# Midpoint rule for a vector potential: two plane waves on a semiconductor ring

## The slice and its generator

I take a spinless particle of mass $m$ and charge $q$ in $d$ Cartesian dimensions, with real, smooth, static potentials $\mathbf A$ and $V$, in SI units. Wave functions are smooth and either periodic or rapidly decaying. In a time slice of length $\epsilon$ the path makes the step $\boldsymbol\eta=\mathbf x_{j+1}-\mathbf x_j$. I evaluate the vector potential in $q\mathbf A\cdot d\mathbf x$ at a point of this step fixed by a number $0\le a\le 1$:

$$
K_a=\left(\frac{m}{2\pi i\hbar\epsilon}\right)^{d/2}\exp\left\{\frac{i}{\hbar}\left[\frac{m\eta^2}{2\epsilon}+q\,\boldsymbol\eta\cdot\mathbf A\big(a\mathbf x_{j+1}+(1-a)\mathbf x_j\big)-\epsilon V(\mathbf x_{j+1})\right]\right\}. \tag{1}
$$

Thus $a=0$ is the earlier end, $a=1$ the later end, and $s=a-\tfrac12$ is the offset from the midpoint. I define the Gaussian integrals by giving $\epsilon$ a negative imaginary part that goes to zero afterwards. Integration of $K_a\psi(\mathbf x_j)$ over $\mathbf x_j$ defines the slice operator $U$, and its generator $H_a$ is defined by $U\psi=\psi-(i\epsilon/\hbar)H_a\psi+O(\epsilon^2)$.

The normalised free Gaussian in (1) has vanishing odd moments, second moments $\langle\eta_k\eta_l\rangle=(i\hbar\epsilon/m)\delta_{kl}$, and fourth moments of order $\epsilon^2$. To reach first order in $\epsilon$ I therefore need the other factors through second order in $\boldsymbol\eta$. With $\mathbf x=\mathbf x_{j+1}$ and repeated indices summed, they are

$$
e^{(iq/\hbar)\boldsymbol\eta\cdot\mathbf A(\mathbf x-(1-a)\boldsymbol\eta)}=1+\frac{iq}{\hbar}\boldsymbol\eta\cdot\mathbf A-\frac{iq}{\hbar}(1-a)\eta_k\eta_l\,\partial_lA_k-\frac{q^2}{2\hbar^2}(\boldsymbol\eta\cdot\mathbf A)^2+O(\eta^3),
$$

$$
\psi(\mathbf x-\boldsymbol\eta)=\psi-\boldsymbol\eta\cdot\nabla\psi+\tfrac12\eta_k\eta_l\,\partial_k\partial_l\psi+O(\eta^3).
$$

Multiplying and averaging over the Gaussian gives

$$
H_a=-\frac{\hbar^2}{2m}\nabla^2+\frac{i\hbar q}{m}\mathbf A\cdot\nabla+\frac{i\hbar q}{m}(1-a)(\nabla\cdot\mathbf A)+\frac{q^2A^2}{2m}+V. \tag{2}
$$

The $A^2$ term comes from $(\boldsymbol\eta\cdot\mathbf A)^2$, the second order in $\mathbf A\cdot d\mathbf x$. With $\mathbf p=-i\hbar\nabla$, the operator $(\mathbf p-q\mathbf A)^2/2m+V$ has the same terms as (2), but with $\tfrac12$ in place of $1-a$. Hence

$$
\boxed{H_a=\frac{(\mathbf p-q\mathbf A)^2}{2m}+V-\frac{i\hbar q}{m}\left(a-\frac12\right)\nabla\cdot\mathbf A.} \tag{3}
$$

The first two terms are Hermitian, and the last multiplies by an imaginary function. So $H_a$ is Hermitian if and only if $a=\tfrac12$ or $\nabla\cdot\mathbf A=0$ everywhere, and it is then the minimal-coupling Hamiltonian. From $i\hbar\,\partial_t\psi=H_a\psi$ the norm obeys

$$
\frac{d}{dt}\int|\psi|^2\,d^dx=-\frac{2qs}{m}\int(\nabla\cdot\mathbf A)\,|\psi|^2\,d^dx. \tag{4}
$$

Equations (3) and (4) are the general statement. I now recover it in a model where the slice integral can be done without expanding in the step.

## The ring

My model is an electron in a two-dimensional semiconductor channel with a parabolic band of effective mass $m$; $q$ is minus the elementary charge. I confine it to a circle of radius $R$, treat that circle as one-dimensional, and set $V=0$. A uniform field $B_z$ is normal to the channel. I describe the field by

$$
\mathbf A=\tfrac12B_z\,\hat{\mathbf z}\times(\mathbf r+b\,\hat{\mathbf x}),
$$

with $\mathbf r$ measured from the centre of the ring. The length $b$ shifts the gauge origin and leaves the field unchanged. At polar angle $\varphi$ the tangential component is $A_\varphi=\tfrac12B_z(R+b\cos\varphi)$.

I slice the path in the arc coordinate $R\varphi$. Then $d=1$, and the divergence that enters (3) is the derivative along the arc,

$$
\frac1R\frac{dA_\varphi}{d\varphi}=-\frac{B_zb}{2R}\sin\varphi,
$$

which differs from the vanishing divergence of $\mathbf A$ in the plane. I choose $B_z=\hbar/(qR^2)$, so that the flux through the ring is half of $h/q$. The reduced potential, the energy scale and the reduced slice length are

$$
\mathcal A(\varphi)=\frac{qRA_\varphi}{\hbar}=\frac12+g\cos\varphi,\qquad g=\frac{b}{2R},\qquad E_0=\frac{\hbar^2}{2mR^2},\qquad \tau=\frac{E_0\epsilon}{\hbar}. \tag{5}
$$

## One slice between plane waves

For an angular step $\xi$, the kernel (1) acts on a periodic function as

$$
(U\psi)(\varphi)=\int_{-\infty}^{\infty}\frac{d\xi}{\sqrt{4\pi i\tau}}\,\exp\left[\frac{i\xi^2}{4\tau}+i\xi\,\mathcal A\big(\varphi-(1-a)\xi\big)\right]\psi(\varphi-\xi).
$$

The integral runs over the whole line so that steps of every winding number are counted. I take matrix elements between the plane waves $|n\rangle=e^{in\varphi}/\sqrt{2\pi}$, with integer $n$, and replace $\varphi$ by the evaluation point $\theta=\varphi-(1-a)\xi$. Periodicity lets $\theta$ run from $0$ to $2\pi$. The two plane waves contribute the phase

$$
-n'\varphi+n(\varphi-\xi)=-(n'-n)\theta-\nu\xi,\qquad \nu=(1-a)n'+an.
$$

At fixed $\theta$ the remaining integral is Gaussian:

$$
\int_{-\infty}^{\infty}\frac{d\xi}{\sqrt{4\pi i\tau}}\,e^{i\xi^2/4\tau+i\kappa\xi}=e^{-i\tau\kappa^2},\qquad \kappa=\mathcal A(\theta)-\nu. \tag{6}
$$

For any slice length I therefore have

$$
U_{n'n}=\frac1{2\pi}\int_0^{2\pi}d\theta\;e^{-i(n'-n)\theta}\,\exp\left[-i\tau\big(\nu-\mathcal A(\theta)\big)^2\right]. \tag{7}
$$

The choice of evaluation point has become a weighting of the initial and final angular momenta in $\nu$. The term of first order in $\tau$ shows that $H_{n'n}/E_0$ is a Fourier coefficient of $(\nu-\tfrac12-g\cos\theta)^2$. This function has no harmonics beyond the second, so the elements that can differ from zero are

$$
\begin{aligned}
H_{nn}&=E_0\left[(n-\tfrac12)^2+\tfrac12g^2\right], & H_{n\pm2,n}&=\tfrac14g^2E_0,\\
H_{n+1,n}&=-gE_0\,(n-s), & H_{n,n+1}&=-gE_0\,(n+s).
\end{aligned} \tag{8}
$$

## The two-function model

On the diagonal of (7), $\nu=n$ whatever the value of $a$. A single plane wave therefore cannot show the dependence on $a$, and I need at least two. I take $n=0$ and $n=1$, the degenerate ground states at $g=0$, and define the model by projecting onto these two after every slice.

In the off-diagonal elements of (7) the sine part of $e^{\mp i\theta}$ drops out, because the rest of the integrand is even in $\theta$. The shift $\theta\to\theta+\pi$ then shows that the two diagonal elements are equal and the two off-diagonal elements opposite. In the order $n=0,1$ the slice is

$$
U^{(2)}=\begin{pmatrix}u&-v\\ v&u\end{pmatrix},
$$

$$
u=\frac1\pi\int_0^\pi e^{-i\tau(1/2+g\cos\theta)^2}d\theta,\qquad v=\frac1\pi\int_0^\pi\cos\theta\;e^{-i\tau(s+g\cos\theta)^2}d\theta. \tag{9}
$$

At the midpoint the integrand of $v$ is odd about $\theta=\pi/2$, so $v=0$ for every $\tau$. For any $a$ the orthonormal vectors

$$
|\pm\rangle=\frac{|0\rangle\mp i|1\rangle}{\sqrt2}
$$

are eigenvectors of $U^{(2)}$, with eigenvalues $u\pm iv$. The path sum over $N$ slices is thus the $N$th power of two numbers. Starting from $|0\rangle=(|+\rangle+|-\rangle)/\sqrt2$, the squared norm after a time $t=N\epsilon$ is

$$
P_N=\tfrac12\left(|u+iv|^{2N}+|u-iv|^{2N}\right). \tag{10}
$$

For short slices $u=1-i\tau(\tfrac14+\tfrac12g^2)+O(\tau^2)$ and $v=-i\tau\lambda+O(\tau^2)$, where

$$
\lambda=gs=g\left(a-\tfrac12\right).
$$

The generator of the model and its eigenvalues are

$$
H^{(2)}=E_0\begin{pmatrix}\tfrac14+\tfrac12g^2&-\lambda\\ \lambda&\tfrac14+\tfrac12g^2\end{pmatrix},\qquad E_\pm=E_0\left(\tfrac14+\tfrac12g^2\pm i\lambda\right). \tag{11}
$$

As $N\to\infty$ at fixed $t$, $(u\pm iv)^N$ tends to $e^{-iE_\pm t/\hbar}$. The squared norm of $|\pm\rangle$ then varies as $e^{\pm2\lambda E_0t/\hbar}$, and (10) becomes

$$
P_\infty=\cosh\frac{2\lambda E_0t}{\hbar}. \tag{12}
$$

In the limit $N\to\infty$ the model conserves probability if and only if $\lambda=0$. This means either $a=\tfrac12$, the midpoint, or $g=0$, where the divergence along the ring vanishes. These are the two cases found from (3).

## Removing the second order in the vector potential

To isolate the origin of the $A^2$ term, I replace $e^{i\xi\mathcal A}$ in the slice by $1+i\xi\mathcal A$. By (6) and its derivative with respect to $\kappa$, the step integral is now $e^{-i\tau\nu^2}(1+2i\tau\nu\mathcal A)$. The generator is then built from $\nu^2-2\nu\mathcal A$ instead of $(\nu-\mathcal A)^2$, so it has lost the term $E_0\mathcal A^2=q^2A_\varphi^2/2m$. In the two-function model it is

$$
H^{(2)}_{\rm lin}=-gE_0\begin{pmatrix}0&a\\ 1-a&0\end{pmatrix}. \tag{13}
$$

At the midpoint this matrix is Hermitian, but its eigenvalues are $\pm gE_0/2$. A shift of the gauge origin would split the doublet by $gE_0$, whereas (11) keeps it degenerate. The midpoint secures Hermiticity, and the second order in $\mathbf A\cdot d\mathbf x$ removes this gauge-dependent splitting.

## Comparison with the general statement

**Matrix elements.** With the definitions (5), the general result (3) reads

$$
H_a=E_0\left[(-i\partial_\varphi-\mathcal A)^2+2i\lambda\sin\varphi\right]. \tag{14}
$$

Acting on $e^{in\varphi}$, it multiplies that function by

$$
E_0\left[(n-\tfrac12-g\cos\varphi)^2-ig\sin\varphi+2i\lambda\sin\varphi\right].
$$

The coefficient of $e^{i\varphi}$ is $-gE_0(n-s)$ and that of $e^{-i\varphi}$ is $-gE_0(n-1+s)$. The constant is $E_0[(n-\tfrac12)^2+\tfrac12g^2]$, and each second harmonic has the coefficient $g^2E_0/4$. These are all the elements (8). In particular, (11) is the block $n=0,1$ of (3), and its off-diagonal part is the divergence term.

**Norm.** The state $|+\rangle$ has the angular density $(1+\sin\varphi)/2\pi$, in which the mean of $\sin\varphi$ is $\tfrac12$. Inserting the divergence along the arc into (4) gives the growth rate

$$
\Gamma=\frac{qsB_zb}{2mR}=\frac{2\lambda E_0}{\hbar},
$$

which is the rate found from (11).

**Spectrum.** To see what the projection changes, I solve (14) with all plane waves kept. The substitution $\psi=e^{ig\sin\varphi}\tilde\psi$ preserves periodicity and turns the operator into

$$
\tilde H_a=E_0\left[(-i\partial_\varphi-\tfrac12)^2+2i\lambda\sin\varphi\right].
$$

At the midpoint the levels are $E_0(n-\tfrac12)^2$ for every $b$. For general $\lambda$, an eigenvalue $E_0z$ and the Fourier coefficients $c_n$ of $\tilde\psi$ satisfy

$$
\left[(n-\tfrac12)^2-z\right]c_n+\lambda\,(c_{n-1}-c_{n+1})=0.
$$

The condition $c_{1-n}=\mp i(-1)^nc_n$ maps the equations with $n\le0$ onto those with $n\ge1$ and gives $c_0=\pm ic_1$. Eliminating $c_2,c_3,\dots$ for the solution that decays at large $n$, I obtain

$$
z_\pm=\frac14\pm i\lambda+\cfrac{\lambda^2}{\frac94-z_\pm+\cfrac{\lambda^2}{\frac{25}4-z_\pm+\cfrac{\lambda^2}{\frac{49}4-z_\pm+\cdots}}}. \tag{15}
$$

For the lowest doublet this gives $z_\pm=\tfrac14\pm i\lambda+\tfrac12\lambda^2+O(\lambda^3)$. The first-order term is that of (11).

The real shift is $\tfrac12\lambda^2$ here and $\tfrac12g^2$ in (11), and the omitted neighbours account for the difference. By (8), $n=1$ couples to $n=2$ and $n=0$ to $n=-1$. Each pair has the product of elements $g^2(1-s^2)E_0^2$ and the unperturbed gap $2E_0$. Second-order perturbation theory therefore changes the shift, in units of $E_0$, to

$$
\tfrac12g^2-\tfrac12g^2(1-s^2)=\tfrac12\lambda^2.
$$

At the midpoint the $\tfrac12g^2$ supplied by the $A^2$ term cancels against the coupling to these neighbours, as the independence of $b$ requires.

## Numbers

I assume an effective mass of 0.2 electron masses and a radius of 20 nm; the results below belong to this model ring. They give $E_0=$ 0.476 meV and $B_z=$ −1.65 T. I displace the gauge origin by $b=$ 10 nm, so that $g=$ 0.250.

The table compares (11) with (15). For (15) I cut the fraction after the level $49/4$ and iterate three times from $\tfrac14+i\lambda$. Energies are in meV. Replacing $a$ by $1-a$ reverses $\lambda$ and exchanges the two members of the doublet.

| $a$ | $\lambda$ | Re $E_+$, two functions | Im $E_+$, two functions | Re $E_0z_+$, full ring | Im $E_0z_+$, full ring |
|---|---|---|---|---|---|
| 1/2 | 0 | 0.1339 | 0 | 0.1191 | 0 |
| 3/4 | 0.0625 | 0.1339 | 0.02977 | 0.1200 | 0.02979 |
| 1 | 0.125 | 0.1339 | 0.05953 | 0.1228 | 0.05976 |

At $a=1$ the imaginary part from two functions is 0.39 percent below that of the full ring. In the two-function model the squared norm of $|+\rangle$ then grows with the time constant $1/\Gamma=$ 5.53 ps. The linearised slice (13) would split the midpoint doublet by 0.119 meV.

Finally I evaluate the path sum (9) and (10) for $t=$ 10 ps, starting from $|0\rangle$.

| $N$ | $P_N$ for $a=1/2$ | $P_N$ for $a=1$ |
|---|---|---|
| 10 | 0.8466 | 2.4712 |
| 100 | 0.9835 | 3.0573 |
| 1000 | 0.9983 | 3.1259 |
| $\infty$ | 1 | 3.1337 |

At the midpoint $P_N=|u|^{2N}$ is below 1 for finite $N$, because $u$ is the average of a varying phase factor, and this deficit vanishes as the slices are refined. At $a=1$ refinement leads to the total probability 3.13 given by (12): the divergence term of (3) is part of the generator and survives the limit $\epsilon\to0$.

The path sum (9) and (10) holds for every evaluation point, so I plot $P_N$ against $a$ for $N=$ 10 and $N=$ 100 together with the limit (12), starting from $|0\rangle$ with $t=$ 10 ps and $g=$ 0.250 held fixed. The curves are symmetric about $a=\tfrac12$ and rise towards the limit as the slices are refined. The limiting curve touches $P=1$ only at the midpoint and reaches 3.13 at either end of the step.

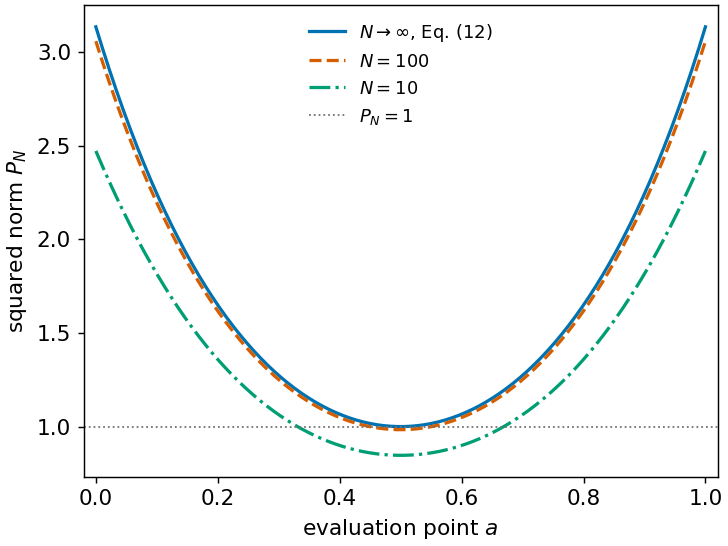

